# High extinction in the low-bias optimum of a Mach-Zehnder link

**The result being annotated.** A laser of fixed power feeds a Mach-Zehnder modulator and then a photodiode. The bias phase $\varphi$ is measured from the transmission null, and $u=1-\cos\varphi$. At quadrature, $\varphi=\pi/2$, the output current noise has the one-sided spectral densities $a$ (thermal), $b$ (shot) and $c$ (laser intensity), all positive. For high extinction, the ratio of output noise to gain is least at

$$u_0=\frac{S-a}{b+2c},\qquad S=\sqrt{a^2+2a(b+2c)} .$$

**At "noise densities at quadrature": how they move with bias.** Let $I_q$ be the mean photocurrent at quadrature. With a perfect null the mean current is $I_q u$. Thermal noise of the load does not depend on it, shot noise is proportional to it, and intensity noise is proportional to its square. The total is $a+bu+cu^2$. This takes the two arms to have equal delay, so that laser phase noise is not converted into intensity noise, and the modulator to respond instantaneously.

**At "gain": which factor matters.** A small signal phase $m(t)$ changes the current by $I_q\sin\varphi\,m(t)$. The power gain is therefore proportional to $\sin^2\varphi=u(2-u)$; its other factors do not depend on bias. The quantity to minimise is

$$F_0(u)=\frac{a+bu+cu^2}{u(2-u)} .$$

Noise that enters with the signal is multiplied by the same gain. It would add a constant to the ratio and leave the optimum where it is, so $F_0$ omits it.

**At "high extinction": where it enters.** It enters twice, in the current $I_qu$ and in the slope $I_q\sin\varphi$. To drop it, let the input splitter send power fractions $\kappa$ and $1-\kappa$ into two arms of equal loss, followed by a balanced combiner. Interference then gives

$$\frac{I}{I_q}=w=1-V\cos\varphi,\qquad V=2\sqrt{\kappa(1-\kappa)} .$$

At quadrature $w=1$ for every $V$, so $a$, $b$ and $c$ keep their meaning and their values. The null now leaks a current $I_q(1-V)$. With $r$ the ratio of largest to smallest current, the size of the defect is

$$\delta=1-V^2=(1-2\kappa)^2=\frac{4r}{(1+r)^2},\qquad r=\frac{1+V}{1-V} .$$

**At the minimisation: use the current as the variable.** The squared slope becomes

$$V^2\sin^2\varphi=V^2-(1-w)^2=2w-w^2-\delta .$$

In terms of $w$ the noise keeps its old form, and the leak appears as one subtraction in the denominator:

$$F(w)=\frac{a+bw+cw^2}{2w-w^2-\delta} .$$

Setting the derivative to zero gives

$$(b+2cw)(2w-w^2-\delta)-(a+bw+cw^2)(2-2w)=0 .$$

The cubic terms cancel, leaving

$$(b+2c)w^2+2(a-c\delta)w-(2a+b\delta)=0 .$$

For $0<V<1$, $F$ grows without bound at both ends of the interval $1-V<w<1+V$, so a minimum lies inside. The product of the two roots is negative, so the minimum is the positive root:

$$w_*=\frac{c\delta-a+\sqrt{(a-c\delta)^2+(b+2c)(2a+b\delta)}}{b+2c} .$$

At $w=1$ the quadratic equals $(b+2c)(1-\delta)>0$. Hence $w_*<1$, and the best bias stays below quadrature. Setting $\delta=0$ returns $u_0$.

**At the first correction: current and phase differ.** Differentiating the quadratic with respect to $\delta$ at $\delta=0$, and using $a+(b+2c)u_0=S$, gives the optimum current

$$w_*=u_0+\delta\,\frac{b+2cu_0}{2S}+O(\delta^2) .$$

The bias control sets a phase, however. From $u=1-(1-w)/V$ and $1/V=1+\delta/2+O(\delta^2)$,

$$u_*=w_*-\frac{\delta}{2}(1-u_0)+O(\delta^2) .$$

The subtracted term is the current that leakage adds at a fixed phase. Inserting $w_*$ and using $(b+2c)u_0^2=2a(1-u_0)$, which is the ideal optimum condition, simplifies the sum to

$$u_*=u_0+\delta\,\frac{(a+b)(1-u_0)}{2S}+O(\delta^2) .$$

Since $u_0<1$, the correction is positive: a small leak moves the best bias phase towards quadrature.

**At the minimum value: a cost that rebiasing cannot remove.** Because $F$ is stationary at its minimum, the movement of $w_*$ does not affect its value to first order. The explicit $\delta$ in the denominator does:

$$\frac{F(w_*)}{F_0(u_0)}=1+\frac{\delta}{u_0(2-u_0)}+O(\delta^2) .$$

**At "first order": keep thermal noise fixed.** The expansion takes $\delta\to0$ at fixed $a>0$. If $a=0$ is set first, the quadratic gives $w_*\approx\sqrt{b\delta/(b+2c)}$ for small $\delta$. The ideal optimum has then moved to the null, and the correction begins with $\sqrt\delta$ instead of $\delta$.

**At the numbers: a model link.** Take $I_q=$ 1 mA and a relative intensity noise of −150 dBc/Hz, meaning ten times the decimal logarithm of the one-sided density of relative power fluctuations in 1/Hz. The assumed parameters are a load of 50 Ω at 300 K and an extinction ratio $10\log_{10}r=$ 20 dB. Then

- $a=4k_BT/R$ = 3.31 × 10⁻²² A²/Hz, with $R$ the load resistance;
- $b=2eI_q$ = 3.20 × 10⁻²² A²/Hz, with $e$ the elementary charge;
- $c=\mathrm{RIN}\,I_q^2$ = 1.00 × 10⁻²¹ A²/Hz, with RIN in 1/Hz.

The assumed extinction corresponds to $\delta=$ 0.0392, or a splitter with $\kappa=$ 0.401 in its weaker arm. The table compares the ideal formula, the first correction and the full root. In the first-order column, the phase is calculated from the corrected $u$.

| Quantity at the optimum | Ideal null | First order | Full root |
|---|---:|---:|---:|
| Current $w$, in units of $I_q$ | 0.4104 | 0.4278 | 0.4281 |
| Bias variable $u$ | 0.4104 | 0.4162 | 0.4165 |
| Bias phase $\varphi$, degrees | 53.87 | 54.28 | 54.30 |
| Noise-to-gain ratio, relative to ideal | 1 | 1.060 | 1.063 |

The full correction to the phase is 0.434 degrees. The noise-to-gain ratio rises by 0.265 dB even at the new optimum.

**At "set the bias": what the correction changes.** Suppose the leaky modulator is left at the ideal phase, $u=u_0$. Its noise-to-gain ratio then exceeds its own minimum by 0.011 %. That is less than one hundredth of the rise caused by the leak itself. In this model link the ideal formula can therefore still set the phase, while the noise estimate needs the factor containing $\delta$.

The noise-to-gain ratio, in decibels relative to the ideal minimum, is plotted against bias phase for a perfect null and for extinction ratios of 20 dB and 10 dB, with $I_q=$ 1 mA, a relative intensity noise of −150 dBc/Hz and a load of 50 Ω at 300 K held fixed. At 20 dB the curve is raised, but its minimum stays close to the marked ideal phase. At 10 dB the rise is much larger, and the minimum has moved visibly towards quadrature.

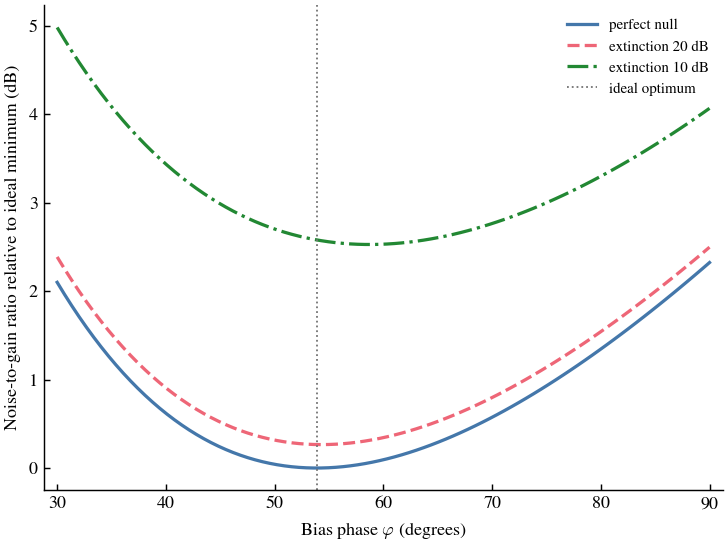

